\appendix
\section{Disguised order and activation energy under partial transport control}

\subsection{Premises and conventions}

Silicon grows from silane on a flat surface at atmospheric pressure. The silane number density is $c_0$ in the bulk gas and $c_s$ at the surface. The rate $R$ is the number of silane molecules consumed per unit area and time. The surface reaction and the supply through the gas obey
\begin{equation}
R = k\,c_s^{\,n}, \qquad R = h\,(c_0-c_s),
\label{eq:balance}
\end{equation}
with a constant order $n>0$ and a mass-transfer coefficient $h$. For the silane model $n=1/2$. The surface coefficient is $k=k_0\exp(-\beta E)$, where $\beta=1/(k_BT)$ and $k_0$ and $E$ do not depend on temperature. The coefficient $h$ depends on neither temperature nor concentration.

Eliminating $R$ gives $c_0=c_s+(k/h)c_s^{\,n}$. The right-hand side rises continuously from zero with $c_s$, so each positive $c_0$ fixes one value of $c_s$, and $0<c_s<c_0$.

The observed order and the observed activation energy are the logarithmic slopes
\begin{equation}
m = \left(\frac{\partial\ln R}{\partial\ln c_0}\right)_{T},
\qquad
E_{\mathrm{obs}} = -\left(\frac{\partial\ln R}{\partial\beta}\right)_{c_0}.
\label{eq:slopes}
\end{equation}
If each consumed molecule leaves one silicon atom in a film of fixed atom density, the thickness growth rate is proportional to $R$ and has the same two slopes.

\subsection{A wrong derivation}

\textbf{The derivation in this subsection is wrong, and so are its results \eqref{eq:wrongorder} and \eqref{eq:wrongenergy}.} It measures the depletion at the surface by
\begin{equation}
\psi = \frac{c_0-c_s}{c_0}.
\label{eq:slip}
\end{equation}
It then reads the two laws in \eqref{eq:balance} as
\begin{equation}
\frac{R}{h c_s}=\frac{k}{h}\,c_s^{\,n-1}=\psi,
\qquad
\frac{c_0}{c_s}=1+\psi .
\label{eq:false}
\end{equation}
At fixed temperature, differentiation of $c_0=c_s+(k/h)c_s^{\,n}$ gives
\begin{equation}
\frac{dc_0}{dc_s}=1+n\,\frac{k}{h}\,c_s^{\,n-1}=1+n\psi .
\end{equation}
Since $d\ln R=n\,d\ln c_s$ at fixed $k$, the order appears to be
\begin{equation}
m_{\mathrm w}=n\,\frac{c_0}{c_s}\,\frac{dc_s}{dc_0}
=\frac{n(1+\psi)}{1+n\psi}.
\label{eq:wrongorder}
\end{equation}
At fixed $c_0$ the supply law gives $dc_s=-dR/h$, hence $d\ln c_s=-\psi\,d\ln R$. Insertion into $d\ln R=d\ln k+n\,d\ln c_s$ leads to
\begin{equation}
E_{\mathrm w}=\frac{E}{1+n\psi}.
\label{eq:wrongenergy}
\end{equation}

\subsection{The symptom}

Let $k/h$ grow without bound at fixed $h$ and $c_0$. From \eqref{eq:balance}, $c_s^{\,n}=R/k\le hc_0/k$, so $c_s\to0$ and
\begin{equation}
R\to h c_0 .
\label{eq:ceiling}
\end{equation}
In this limit a doubling of $c_0$ must double the rate, and a change of temperature must leave the rate unchanged.

The wrong formulas fail both tests. As $c_s\to0$, $\psi\to1$, and they give
\begin{equation}
m_{\mathrm w}\to\frac{2n}{1+n},
\qquad
E_{\mathrm w}\to\frac{E}{1+n}.
\end{equation}
For $n=1/2$ these limits are $2/3$ and $2E/3$. A doubling of $c_0$ would then multiply the rate by $2^{2/3}=1.59$ instead of 2, and a rate fixed by a temperature-independent supply would keep two thirds of the surface activation energy.

The test must be made with $n\ne1$ if the order alone is examined. For $n=1$, equation \eqref{eq:wrongorder} gives $m_{\mathrm w}=1$ at every $\psi$, which is the correct order, while the energy \eqref{eq:wrongenergy} is still wrong.

\subsection{The faulty line}

The slip is in \eqref{eq:slip}: the denominator is $c_0$, whereas the later steps need $c_s$. As a definition \eqref{eq:slip} is permissible; the first false equalities are those in \eqref{eq:false} that introduce $\psi$. The supply law gives $R/(hc_s)=(c_0-c_s)/c_s$, and \eqref{eq:slip} gives $c_s=(1-\psi)c_0$. The true relations are therefore
\begin{equation}
\frac{R}{hc_s}=\frac{\psi}{1-\psi},
\qquad
\frac{c_0}{c_s}=\frac{1}{1-\psi}.
\end{equation}
Neither agrees with \eqref{eq:false} when $0<\psi<1$.

\subsection{The mended derivation}

The ratio that enters the derivatives is
\begin{equation}
\phi=\frac{c_0-c_s}{c_s}=\frac{R}{hc_s},
\qquad
\frac{c_0}{c_s}=1+\phi .
\label{eq:phi}
\end{equation}
It runs from zero without an upper bound, while $\psi=\phi/(1+\phi)$ stays below one.

Write the supply law as $c_0=c_s+R/h$, take its differential at constant $h$ and divide by $c_s$. Together with the differential of the surface law this gives
\begin{align}
(1+\phi)\,d\ln c_0 &= d\ln c_s+\phi\,d\ln R,
\label{eq:dsupply}\\
d\ln R &= d\ln k+n\,d\ln c_s .
\label{eq:dsurface}
\end{align}
Multiply \eqref{eq:dsupply} by $n$ and replace $n\,d\ln c_s$ by $d\ln R-d\ln k$:
\begin{equation}
d\ln R=\frac{n(1+\phi)\,d\ln c_0+d\ln k}{1+n\phi}.
\label{eq:master}
\end{equation}
At fixed temperature $d\ln k=0$. At fixed $c_0$ the first term vanishes and $d\ln k=-E\,d\beta$. The two slopes follow:
\begin{equation}
\boxed{\,m=\frac{n(1+\phi)}{1+n\phi},
\qquad
E_{\mathrm{obs}}=\frac{E}{1+n\phi}\,}
\label{eq:result}
\end{equation}

For $\phi\to0$ these become $n$ and $E$. For $\phi\to\infty$ they become $1$ and $0$, as \eqref{eq:ceiling} demands. Moreover,
\begin{equation}
\frac{dm}{d\phi}=\frac{n(1-n)}{(1+n\phi)^2},
\end{equation}
so for $0<n<1$ the observed order rises steadily from $n$ towards one.

The depletion $\psi$ remains usable if it is converted. By the supply law $\psi=R/(hc_0)$, the rate as a fraction of its transport ceiling, and substitution of $\phi=\psi/(1-\psi)$ in \eqref{eq:result} gives
\begin{equation}
m=\frac{n}{1-(1-n)\psi},
\qquad
E_{\mathrm{obs}}=\frac{(1-\psi)E}{1-(1-n)\psi}.
\label{eq:psiforms}
\end{equation}

For $n\ne1$, elimination of $\phi$ from \eqref{eq:result} yields a relation between the two slopes:
\begin{equation}
\frac{E_{\mathrm{obs}}}{E}=\frac{1-m}{1-n}.
\label{eq:pair}
\end{equation}
With known $n$ and a measured pair $(m,E_{\mathrm{obs}})$ with $m\neq1$, it returns $E$ without a value of $h$. It cannot expose the slip, however. The wrong pair \eqref{eq:wrongorder} and \eqref{eq:wrongenergy} has the same form with $\psi$ in place of $\phi$, and therefore satisfies the same relation.

\subsection{Size of the error for half-order growth from silane}

Subtraction of the wrong results from the correct ones, or the reverse, gives
\begin{align}
m-m_{\mathrm w}&=\frac{n(1-n)(\phi-\psi)}{(1+n\phi)(1+n\psi)},
\label{eq:errm}\\
E_{\mathrm w}-E_{\mathrm{obs}}&=\frac{n(\phi-\psi)E}{(1+n\phi)(1+n\psi)},
\label{eq:errE}
\end{align}
where $\phi-\psi=\phi^2/(1+\phi)$. For $n=1/2$ the slip thus makes the order too low and the energy too high. Both errors start at second order in $\phi$, so they fade faster than the transport correction itself as kinetic control is approached.

The ratio $\phi$ runs along the logarithmic axis of the figure, which shows the observed order and the observed activation energy in units of $E$ from both derivations, with $n=1/2$ held fixed. Each wrong curve merges with its correct partner at small $\phi$. At large $\phi$ the correct order approaches one and the correct energy zero, whereas both wrong curves level off at $2/3$.

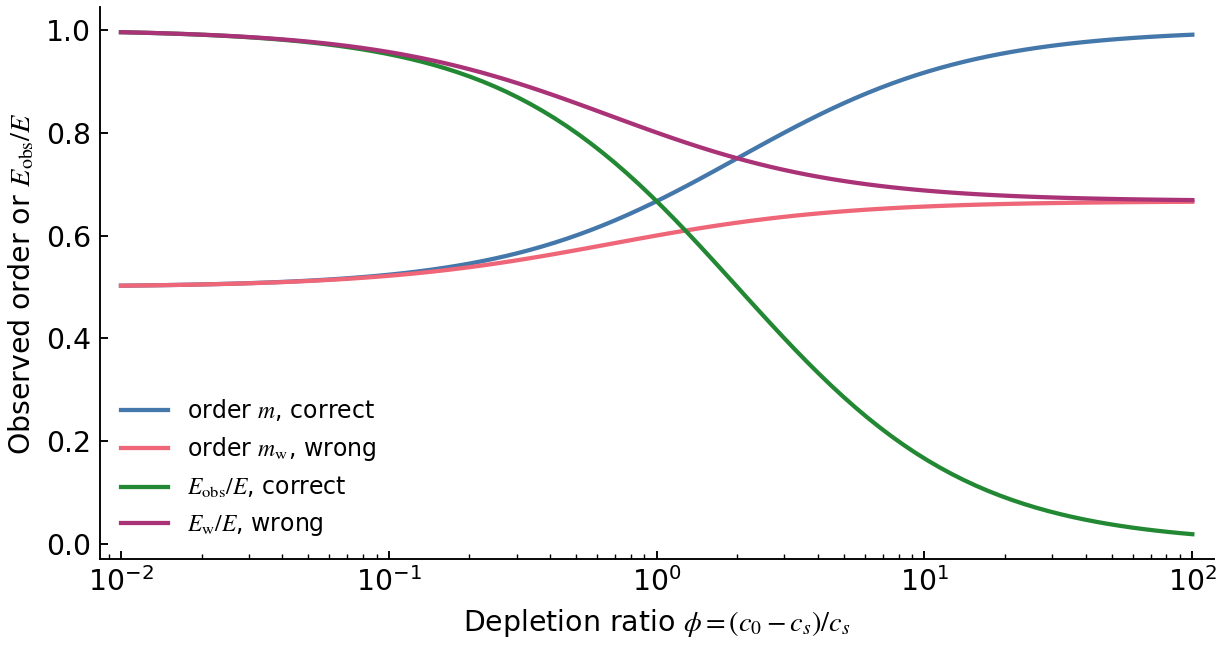

Consider a model reactor with gas and surface at $T=1000$~K, a total pressure $p=101325$~Pa and a silane mole fraction $x=0.1\,\%$. The ideal-gas law gives $c_0=xp/(k_BT)$. The assumed parameters are $h=5$~cm/s, $E=1.6$~eV and a rate $R_k=kc_0^{1/2}=400$~nm$^{-2}$\,s$^{-1}$, which the surface would sustain if $c_s$ were equal to $c_0$. The transport ceiling is $hc_0=367$~nm$^{-2}$\,s$^{-1}$.

With $D=R_k/(hc_0)=1.09$, the balance \eqref{eq:balance} is a quadratic equation for $\sqrt{c_s/c_0}$, whose positive root is
\begin{equation}
\sqrt{\frac{c_s}{c_0}}=\frac{\sqrt{D^2+4}-D}{2}.
\label{eq:root}
\end{equation}
Hence $c_s/c_0=0.353$, $\phi=1.84$ and $\psi=0.647$. The two sets of formulas then give:

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & Wrong, \eqref{eq:wrongorder}--\eqref{eq:wrongenergy} & Correct, \eqref{eq:result}\\
\hline
Observed order & 0.622 & 0.739\\
Observed activation energy (eV) & 1.21 & 0.834\\
\hline
\end{tabular}
\end{center}

The slip lowers the predicted order by 0.117 and raises the predicted activation energy by 0.374~eV, which is 45\,\% of the correct observed value.

The error changes sign when a measured slope is used to infer the surface energy. Multiplying the correct slope $E_{\mathrm{obs}}$ by $1+n\psi$ instead of $1+n\phi$ returns 1.10~eV in place of the assumed 1.6~eV, a shortfall of 31\,\%. If $k$ is known correctly at 1000~K and extrapolated to 900~K with this low energy, it comes out too large by a factor of 1.89.

These energies refer to fixed $c_0$. At constant pressure this means that $x$ is reset in proportion to $T$. If $x$ is held fixed instead, $c_0\propto\beta$ and $d\ln c_0=d\beta/\beta$. Equation \eqref{eq:master} then gives the slope
\begin{equation}
-\left(\frac{\partial\ln R}{\partial\beta}\right)_{x,p}
=E_{\mathrm{obs}}-m\,k_BT ,
\label{eq:fixedx}
\end{equation}
which equals 0.771~eV in the model. The term $m\,k_BT$ amounts to 0.0637~eV, less than the error caused by the slip. An Arrhenius slope taken at fixed mole fraction must first be increased by $m\,k_BT$; multiplication by $1+n\phi$ then recovers $E$.